# One exponent for charges 60 to 80

A single electron in the field of a fixed point nucleus is described by the orbital $e^{-ar}$. Its mean energy is computed with the kinetic energy $\sqrt{p^2c^2+m^2c^4}-mc^2$, a spinless model rather than the Dirac equation. Lengths are in units of $\lambda=\hbar/(mc)$.

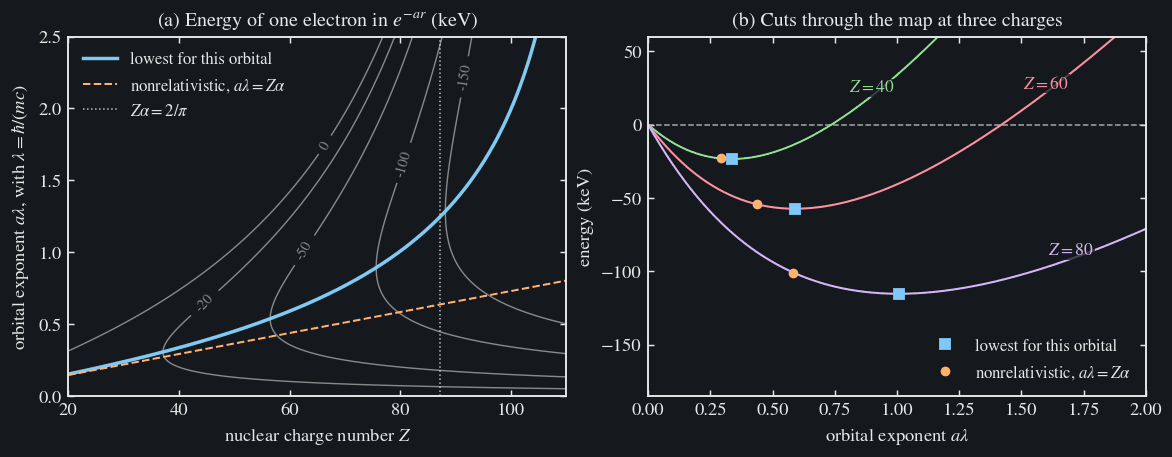

You must freeze one exponent for every integer $Z$ from 60 to 80. At each charge, the energy may lie at most 10 keV above the lowest value this orbital can reach. Which setting do you choose?

**A.** $a\lambda = 0.44$  
**B.** $a\lambda = 0.58$  
**C.** $a\lambda = 0.80$  
**D.** $a\lambda = 1.00$

**Answer: C.**

In panel (b), go up at 0.80 and compare the pink and purple curves with the heights of their own blue squares. The pink curve is about 5 keV too high, and the purple one misses by less.

Those two checks cover all the charges between. At fixed $a$, the energy is a straight line in $Z$, because only the attraction contains $Z$. The optimized energy is the lower envelope of such lines and is therefore concave. A line minus a concave function is convex, so the penalty is greatest at an end of the range.

**Why the others fail**

- **A** is the nonrelativistic exponent for $Z=60$. It passes there, but on the purple curve it costs nearly 30 keV.
- **B** is the nonrelativistic exponent for $Z=80$, and it happens to lie almost at the pink minimum. At $Z=80$ itself, the drop from the orange dot to the blue square exceeds the tolerance.
- **D** is almost ideal for $Z=80$. At $Z=60$ the orbital is too compact: the added kinetic energy outweighs the stronger attraction, and the pink curve has already climbed more than 15 keV from its minimum.